# Load line, capacitance and self-oscillation: inferring a threshold-device model from the onset of ringing

## 1. The circuit and the readings

A two-terminal threshold device, meant as a model of a TaO$_x$ cell, lies between a circuit node and ground. A transistor with a fixed gate voltage feeds the node from a supply $V_{DD}$. In parallel with the device is a capacitance $C=C_p+C_a$. Here $C_a$ is a known added capacitor, and $C_p$ is the unknown, constant capacitance of device, transistor and wiring. The problem is to find $C_p$ and the parameters of the device, with their uncertainties, and then to predict the bias currents at which the circuit oscillates.

The device has one internal state $x$ and obeys

$$i=G(x)\,v,\qquad \frac{dx}{dt}=g(x,v), \tag{1}$$

where $v$ is the node voltage, $i$ the current through the device to ground, and $G>0$ and $g$ are smooth functions. With $i_L(v)$ the current that the transistor delivers, Kirchhoff's current law gives

$$C\,\frac{dv}{dt}=i_L(v)-G(x)\,v. \tag{2}$$

The transistor is assumed to respond without delay. Its current is continuously differentiable, does not increase with $v$, is positive at $v=0$ and vanishes at $v=V_{DD}$. In saturation it is taken to be linear in $v$, with slope $di_L/dv=-1/R_L$, so the load resistance $R_L$ is the transistor's output resistance. The saturation range is assumed to extend from $v=0$ to beyond the threshold voltage $V_t$, the voltage maximum at which the device's dc curve turns back.

The readings below are made up for this exercise and rounded as data are. Every parameter inferred from them belongs to the model and is no property of real tantalum oxide. The errors are independent, with the standard uncertainties listed. The ambient temperature $T_0$ = 300 K is treated as free of error.

| Reading | Symbol | Value | Uncertainty |
|---|---|---|---|
| Device resistance in the limit of zero power | $R_c$ | 100 kΩ | 2 kΩ |
| dc current at the operating point | $I$ | 0.200 mA | 0.001 mA |
| dc voltage at the operating point | $V$ | 0.635 V | 0.003 V |
| Magnitude of the negative slope $R_d=dV/dI$ there | $r=-R_d$ | 1.32 kΩ | 0.04 kΩ |
| Output resistance of the transistor | $R_L$ | 20 kΩ | 2 kΩ |
| Added capacitance at which a small ringing neither decays nor grows | $C_{\mathrm{on}}$ | 3.60 pF | 0.05 pF |
| Frequency of that ringing | $f_H$ | 15.8 MHz | 0.2 MHz |
| Threshold voltage | $V_t$ | 1.02 V | 0.01 V |

The dc readings refer to the circuit with no capacitor added. The first seven readings enter the inversion. The threshold voltage is held back to test the result.

## 2. When the operating point becomes unstable

At an operating point, $g=0$ and $i_L(V)=GV=I$. Write $G'=dG/dx$, $g_x=\partial g/\partial x$ and $g_v=\partial g/\partial v$, all evaluated at that point. To first order, small deviations obey

$$\frac{d}{dt}\begin{pmatrix}\delta v\\ \delta x\end{pmatrix}=J\begin{pmatrix}\delta v\\ \delta x\end{pmatrix},\qquad J=\begin{pmatrix}-(G+1/R_L)/C & -G'V/C\\ g_v & g_x\end{pmatrix}. \tag{3}$$

The product of the off-diagonal entries can be tied to a dc reading. Along the dc curve $g$ stays zero, so $dx/dv=-g_v/g_x$ for $g_x\neq0$. Differentiating $i=Gv$ along that curve gives

$$\frac{1}{R_d}=G-\frac{G'Vg_v}{g_x}. \tag{4}$$

Eliminating $G'Vg_v$ from the determinant with (4) leaves

$$\operatorname{tr}J=g_x-\frac{G+1/R_L}{C},\qquad \det J=-\frac{g_x}{C}\left(\frac1{R_d}+\frac1{R_L}\right). \tag{5}$$

Deviations evolve as $e^{\lambda t}$, with

$$\lambda_\pm=\tfrac12\operatorname{tr}J\pm\sqrt{\tfrac14(\operatorname{tr}J)^2-\det J}.$$

Now take a point with $R_d=-r<0$ and $g_x>0$. The second inequality says that a deviation of the state would grow if the voltage were clamped. Define two conductances,

$$A=G+\frac1{R_L},\qquad B=\frac1r-\frac1{R_L}, \tag{6}$$

so that $\operatorname{tr}J=g_x-A/C$ and $\det J=g_xB/C$.

**The load line fixes the sign of the determinant.** If $R_L<r$, then $B<0$, the eigenvalues are real with opposite signs, and the point is a saddle for every $C$. If $R_L=r$, the load line is tangent to the dc curve and one eigenvalue is zero. If $R_L>r$, the determinant is positive, and the real parts of both eigenvalues have the sign of the trace.

**The capacitance fixes the sign of the trace.** The voltage relaxes in a time $C/A$ when the state is frozen, and the state runs away in a time $1/g_x$ when the voltage is frozen. The trace is positive when the first time is the longer. A point with $R_d<0$ and $g_x>0$ is therefore an unstable node or focus if

$$\boxed{R_L>|R_d|\quad\text{and}\quad C>C_H=\frac{G+1/R_L}{g_x}.} \tag{7}$$

With $R_L>|R_d|$ and $C<C_H$ it is stable. At $C=C_H$ the eigenvalues are $\pm i\omega_H$, with

$$\omega_H^2=(2\pi f_H)^2=\frac{g_xB}{C_H}=g_x^2\,\frac{B}{A}. \tag{8}$$

Near this value their real part is $\tfrac12g_x(1-C_H/C)$, which passes through zero with the positive slope $g_x/(2C_H)$ as $C$ rises. This crossing of the imaginary axis by a complex pair is the Hopf threshold.

The eigenvalues become real again where $(\operatorname{tr}J)^2=4\det J$. This is a quadratic equation for $C$, with the larger root

$$C_N=\frac{\left(\sqrt B+\sqrt{A+B}\right)^2}{g_x}. \tag{9}$$

The unstable point is a focus for $C_H<C<C_N$ and a node for $C\ge C_N$.

## 3. First inversion: growth rate and hidden capacitance

A small ringing that neither decays nor grows means zero trace and positive determinant. Zero trace gives $g_x=A/C>0$, so the readings themselves establish the hypothesis on $g_x$. They also meet the load-line condition, with $R_L/r$ = 15.2.

The onset capacitance supplies one equation, $C_p+C_{\mathrm{on}}=A/g_x$, for the two unknowns $g_x$ and $C_p$. The frequency (8) supplies the second. Solving the pair gives

$$g_x=\omega_H\sqrt{\frac AB},\qquad C_H=\frac{\sqrt{AB}}{\omega_H},\qquad C_p=C_H-C_{\mathrm{on}}. \tag{10}$$

The dc readings give $G=I/V$ = 0.315 mS, $A$ = 0.365 mS and $B$ = 0.708 mS. It follows that $g_x$ = 0.0713 ns⁻¹ and $C_H$ = 5.12 pF. Subtracting the added capacitor leaves $C_p$ = 1.52 pF. By (9), the focus turns into a node at a total capacitance of 49.4 pF.

No particular form of $G(x)$ or $g(x,v)$ has been used, so these values hold for any device of the form (1) that yields the readings.

## 4. Second inversion: an electrothermal model

To predict other operating points, the functions in (1) must be specified. Assume that the state is a single temperature $T$, that conduction is thermally activated and independent of the field, and that heat leaves through a constant thermal resistance:

$$G=\frac1{R_c}\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],\qquad C_{\mathrm{th}}\frac{dT}{dt}=Gv^2-\frac{T-T_0}{R_{\mathrm{th}}}. \tag{11}$$

Here $k_B$ is Boltzmann's constant. The activation energy $E_a$, the thermal resistance $R_{\mathrm{th}}$ and the heat capacity $C_{\mathrm{th}}$ are unknown constants.

Take the reduced temperature rise $u=(T-T_0)/T_0$ as the state $x$, and put $b=E_a/(k_BT_0)$ and $\tau=R_{\mathrm{th}}C_{\mathrm{th}}$. The state equation becomes

$$\frac{du}{dt}=g=\frac1\tau\left(\frac{R_{\mathrm{th}}Gv^2}{T_0}-u\right). \tag{12}$$

Two dimensionless numbers describe the conductance, its logarithmic rise $\Lambda$ and its logarithmic slope $m$:

$$\Lambda=\ln(GR_c)=\frac{bu}{1+u},\qquad m=\frac{d\ln G}{d\ln u}=\frac{bu}{(1+u)^2}. \tag{13}$$

Setting $g=0$ gives the dc curve with $u$ as its parameter:

$$V^2=\frac{T_0u}{R_{\mathrm{th}}G},\qquad I^2=\frac{T_0uG}{R_{\mathrm{th}}}. \tag{14}$$

Hence $d\ln V/d\ln u=(1-m)/2$ and $d\ln I/d\ln u=(1+m)/2$. The ratio of these two slopes is $GR_d$. Differentiating (12) at fixed $v$ and inserting (14) gives $g_x$. The results are

$$R_d=-\frac1G\,\frac{m-1}{m+1},\qquad g_x=\frac{m-1}{\tau}. \tag{15}$$

In this model the two hypotheses $R_d<0$ and $g_x>0$ are one condition, $m>1$. The slope $m$ peaks at $u=1$ with the value $b/4$, so a branch of negative differential resistance exists for $b>4$. It runs between the two roots of $m=1$, which are $u_t$ and $1/u_t$. At the lower root $\Lambda=1+u_t$, and (14) gives the threshold voltage:

$$u_t=\frac b2-1-\sqrt{\frac{b^2}4-b},\qquad V_t^2=\frac{T_0R_c\,u_t}{R_{\mathrm{th}}}\,e^{-(1+u_t)}. \tag{16}$$

These relations can be inverted in closed form. The readings give $s=rG$ and $\Lambda=\ln(GR_c)$ directly. The first of equations (15) then gives $m$, and the ratio $\Lambda/m=1+u$ from (13) gives the temperature:

$$m=\frac{1+s}{1-s},\qquad u=\frac\Lambda m-1,\qquad b=\frac{\Lambda^2}{\Lambda-m}. \tag{17}$$

The power $IV$ and the growth rate from (10) fix the remaining scales:

$$E_a=bk_BT_0,\qquad R_{\mathrm{th}}=\frac{T_0u}{IV},\qquad \tau=\frac{m-1}{g_x},\qquad C_{\mathrm{th}}=\frac{\tau}{R_{\mathrm{th}}}. \tag{18}$$

Each step has a single solution, and all parameters come out positive if $0<s<1$ and $\Lambda>m$. The readings meet both requirements, with $s$ = 0.416, $m$ = 2.42 and $\Lambda$ = 3.45.

They give $u$ = 0.424, a model temperature of 427 K at the operating point, and $b$ = 11.6. The parameters are $E_a$ = 0.300 eV, $R_{\mathrm{th}}$ = 1.00 × 10⁶ K/W, $\tau$ = 20.0 ns and $C_{\mathrm{th}}$ = 1.99 × 10⁻¹⁴ J/K.

## 5. How the errors carry through

Write $\varepsilon_y=\delta y/y$ for the relative error of a quantity $y$, and work to first order in the errors. The conductance has $\varepsilon_G=\varepsilon_I-\varepsilon_V$. Differentiating (6) gives

$$\varepsilon_A=w_A\,\varepsilon_G-(1-w_A)\,\varepsilon_{R_L},\qquad \varepsilon_B=-w_B\,\varepsilon_r+(w_B-1)\,\varepsilon_{R_L}, \tag{19}$$

with the weights $w_A=G/A$ = 0.863 and $w_B=R_L/(R_L-r)$ = 1.07. The logarithmic derivatives of (10) are

$$\varepsilon_{g_x}=\varepsilon_{f_H}+\tfrac12(\varepsilon_A-\varepsilon_B),\qquad \varepsilon_{C_H}=-\varepsilon_{f_H}+\tfrac12(\varepsilon_A+\varepsilon_B), \tag{20}$$

$$\varepsilon_{C_p}=\frac{C_H}{C_p}\,\varepsilon_{C_H}-\frac{C_{\mathrm{on}}}{C_p}\,\varepsilon_{C_{\mathrm{on}}}. \tag{21}$$

Two kinds of amplification appear here. The weight $w_B$ diverges as $R_L$ approaches $r$, so the inversion is ill-conditioned near the load-line limit. In the opposite limit $R_L\to\infty$ both weights tend to 1, and the error of $R_L$ drops out. Also, $C_p$ is a difference, so it takes over the relative error of $C_H$ multiplied by $C_H/C_p$ = 3.37.

For the thermal parameters, start from $\varepsilon_s=\varepsilon_r+\varepsilon_G$. The definition of $\Lambda$ and equations (17) give

$$\varepsilon_\Lambda=\frac{\varepsilon_{R_c}+\varepsilon_G}{\Lambda},\qquad \varepsilon_m=\frac{m^2-1}{2m}\,\varepsilon_s, \tag{22}$$

$$\varepsilon_u=\frac{1+u}{u}\,(\varepsilon_\Lambda-\varepsilon_m),\qquad \varepsilon_b=\frac{\varepsilon_m-(1-u)\,\varepsilon_\Lambda}{u}. \tag{23}$$

The factor $1/u$ arises because both $u$ and $b$ depend on the difference $\Lambda-m=mu$. Finally, (18) gives $\varepsilon_{E_a}=\varepsilon_b$ and

$$\varepsilon_{R_{\mathrm{th}}}=\varepsilon_u-\varepsilon_I-\varepsilon_V,\qquad \varepsilon_\tau=\frac{m+1}{2}\,\varepsilon_s-\varepsilon_{g_x},\qquad \varepsilon_{C_{\mathrm{th}}}=\varepsilon_\tau-\varepsilon_{R_{\mathrm{th}}}. \tag{24}$$

Substituting these equations into one another expresses each result as $\varepsilon_y=\sum_kS_{yk}\,\varepsilon_k$, where $k$ runs over the seven readings. The coefficient $S_{yk}$ is the percentage change of $y$ per percent change of reading $k$:

| Result | $R_c$ | $I$ | $V$ | $r$ | $R_L$ | $f_H$ | $C_{\mathrm{on}}$ |
|---|---|---|---|---|---|---|---|
| $g_x$ | 0 | 0.43 | -0.43 | 0.54 | -0.10 | 1 | 0 |
| $C_H$ | 0 | 0.43 | -0.43 | -0.54 | -0.03 | −1 | 0 |
| $C_p$ | 0 | 1.45 | -1.45 | -1.80 | -0.11 | -3.37 | -2.37 |
| $E_a$ | -0.39 | 1.98 | -1.98 | 2.37 | 0 | 0 | 0 |
| $R_{\mathrm{th}}$ | 0.97 | -3.40 | 1.40 | -3.38 | 0 | 0 | 0 |
| $\tau$ | 0 | 1.28 | -1.28 | 1.18 | 0.10 | −1 | 0 |
| $C_{\mathrm{th}}$ | -0.97 | 4.68 | -2.68 | 4.55 | 0.10 | −1 | 0 |

Let $\sigma_k$ be the relative standard uncertainty of reading $k$. Since the readings are independent, the relative uncertainty of a result $y$ and the correlation coefficient of two results $y$ and $z$ are

$$\sigma_y^2=\sum_kS_{yk}^2\,\sigma_k^2,\qquad \rho_{yz}=\frac{1}{\sigma_y\sigma_z}\sum_kS_{yk}S_{zk}\,\sigma_k^2. \tag{25}$$

The solution of the inverse problem is then:

| Result | Value | Standard uncertainty | Relative |
|---|---|---|---|
| $g_x$ | 0.0713 ns⁻¹ | 0.0017 ns⁻¹ | 2.3 % |
| $C_H$ | 5.12 pF | 0.11 pF | 2.1 % |
| $C_p$ | 1.52 pF | 0.12 pF | 7.8 % |
| $E_a$ | 0.300 eV | 0.022 eV | 7.4 % |
| $R_{\mathrm{th}}$ | 1.00 × 10⁶ K/W | 1.1 × 10⁵ K/W | 11 % |
| $\tau$ | 20.0 ns | 0.8 ns | 4.0 % |
| $C_{\mathrm{th}}$ | 1.99 × 10⁻¹⁴ J/K | 2.8 × 10⁻¹⁵ J/K | 14 % |

The slope reading $r$, with its relative uncertainty of 3.0 %, supplies more than nine tenths of the variance of each of $E_a$, $R_{\mathrm{th}}$ and $C_{\mathrm{th}}$. It is therefore the reading to improve for these three. Halving its uncertainty would lower that of $E_a$ from 7.4 % to 3.9 %.

Repeating the full inversion with $r$ moved by one standard uncertainty measures the effect of the linearisation. The activation energy rises by 0.024 eV for the larger $r$ and falls by 0.020 eV for the smaller. The first-order shift, 0.022 eV, lies between the two.

## 6. Testing against the withheld reading

An error in $r$ moves $E_a$ and $R_{\mathrm{th}}$ in opposite directions, and (25) gives them a correlation coefficient of −0.995. A prediction that uses both must carry this correlation, which is done by tracing its error back to the readings.

The threshold voltage is a maximum of $V(u)$, so a shift of $u_t$ does not change it to first order. Differentiating (14) at fixed $u=u_t$, where $\Lambda=1+u_t$, gives

$$\varepsilon_{V_t}=\tfrac12\left[\varepsilon_{R_c}-\varepsilon_{R_{\mathrm{th}}}-(1+u_t)\,\varepsilon_b\right]. \tag{26}$$

With $u_t$ = 0.105, equations (16), (25) and (26) predict $V_t$ = 1.023 ± 0.013 V. The withheld reading is 1.02 ± 0.01 V. The two differ by less than their combined standard uncertainty, so the model (11) passes this test.

The relative uncertainty of the prediction is 1.3 %, smaller than that of either $E_a$ or $R_{\mathrm{th}}$, because their errors partly cancel in (26). Treating the three terms of (26) as independent would give 6.7 %.

## 7. Where the circuit oscillates

Let the gate voltage now set other bias currents, and assume that $R_L$ keeps its value. By (14) the current rises monotonically with $u$, so $u$ labels the operating points. Values quoted without an uncertainty use the central parameters.

**Load line.** For $u>1$, $m$ falls and $G$ rises, so by (15) the largest $|R_d|$ on the negative branch lies between $u_t$ and 1. A numerical search there gives 3.42 kΩ, which is below $R_L$. The load-line condition thus holds along the whole branch.

**Capacitance.** Inserting (15) in (7) gives the threshold as a function of the operating point:

$$C_H(u)=\tau\,\frac{G(u)+1/R_L}{m(u)-1}. \tag{27}$$

It diverges at both ends of the branch. Numerical minimisation gives its least value $C_{\min}$ at $u_*$ = 0.255, where the current is 0.090 mA. Because $C_H(u)$ is stationary there, its error follows from differentiating (27) at fixed $u$:

$$\varepsilon_{C_{\min}}=\varepsilon_\tau+w_*\left(\Lambda_*\varepsilon_b-\varepsilon_{R_c}\right)-(1-w_*)\,\varepsilon_{R_L}-\frac{m_*}{m_*-1}\,\varepsilon_b. \tag{28}$$

The starred quantities are $w_A$, $\Lambda$ and $m$ at $u_*$. The result is $C_{\min}$ = 3.54 ± 0.10 pF. To destabilise any operating point, the added capacitor must exceed $C_{\min}-C_p$ = 2.02 ± 0.11 pF, where the uncertainty includes the correlation of the two terms.

Since $C_p<C_{\min}$, the negative branch is stable with no capacitor added. Points with $m\le1$ are stable for every $C$, because their trace is negative and

$$\det J=\frac{(1+m)\,G+(1-m)/R_L}{\tau C}$$

is positive. The inferred model is thus consistent with dc readings taken on the bare circuit.

**Current window.** For $C>C_{\min}$ the unstable points are those where $C\operatorname{tr}J=C(m-1)/\tau-G-1/R_L$ is positive. The second derivatives

$$\frac{d^2m}{du^2}=\frac{2b\,(u-2)}{(1+u)^4},\qquad \frac{d^2G}{du^2}=\frac{b\,[\,b-2(1+u)\,]}{(1+u)^4}\,G$$

show that this function is concave for $u\le1$ when $b>4$. For $u\ge1$ it decreases. The unstable points therefore form a single interval. With an added capacitor of 8.2 pF, solving $C_H(u)=C_p+C_a$ places that interval between 0.038 mA and 0.38 mA.

The plot below shows the threshold (27) against the operating-point current, for the central parameters and $R_L$ = 20 kΩ; the operating point is unstable where the total capacitance lies above the curve. The curve passes through the onset of ringing used in the inversion, 5.12 pF at 0.200 mA, and its minimum of 3.54 pF stays above the 1.52 pF of the bare circuit. The added capacitor raises the total to 9.72 pF, a level that cuts the curve at the two edges of the current window.

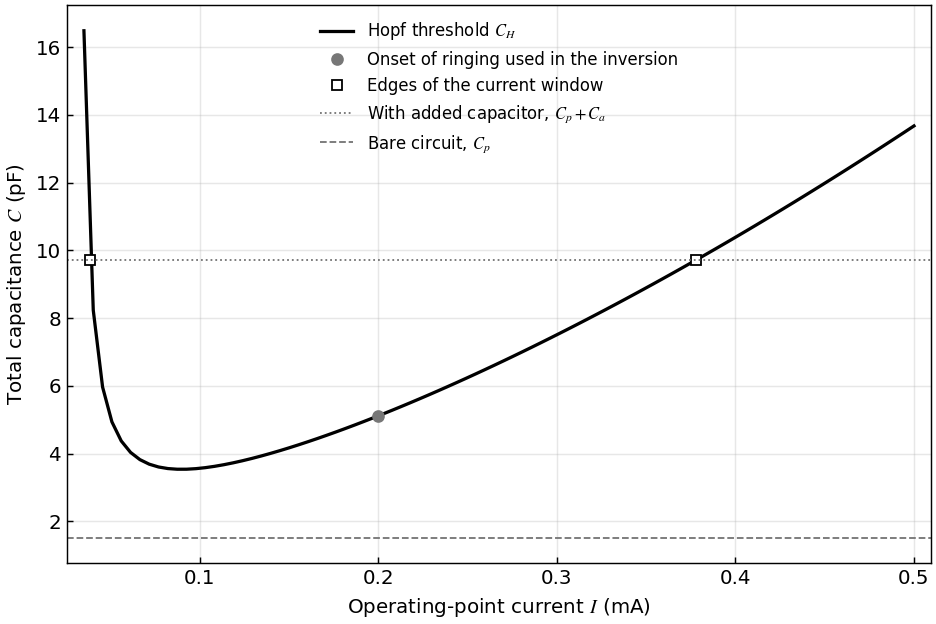

**From instability to oscillation.** Two further facts turn the local instability into a sustained oscillation.

First, the operating point is unique. Along the dc curve, the derivative of $I-i_L(V)$ with respect to $I$ is $1-R_d\,di_L/dv$. This is positive where $R_d\ge0$, because $di_L/dv\le0$. On the negative branch $V\le V_t$, so the transistor is saturated and the derivative equals $1-|R_d|/R_L$, which is positive too. The difference $I-i_L(V)$ therefore has a single zero.

Second, trajectories are confined. Consider the rectangle $0\le v\le V_{DD}$, $0\le u\le u_{\max}$, with $u_{\max}=R_{\mathrm{th}}e^bV_{DD}^2/(R_cT_0)$. By (2), the voltage rises at $v=0$ and falls at $v=V_{DD}$. By (12), $u$ cannot fall at $u=0$, and it falls at $u_{\max}$ because $G<e^b/R_c$. No trajectory leaves the rectangle.

Inside the current window, the single equilibrium in this rectangle is an unstable node or focus, so no other trajectory can approach it. By the Poincaré–Bendixson theorem, every other trajectory in the rectangle is a periodic orbit or tends to one. With the added 8.2 pF, the inferred model therefore self-oscillates at every operating-point current between 0.038 mA and 0.38 mA.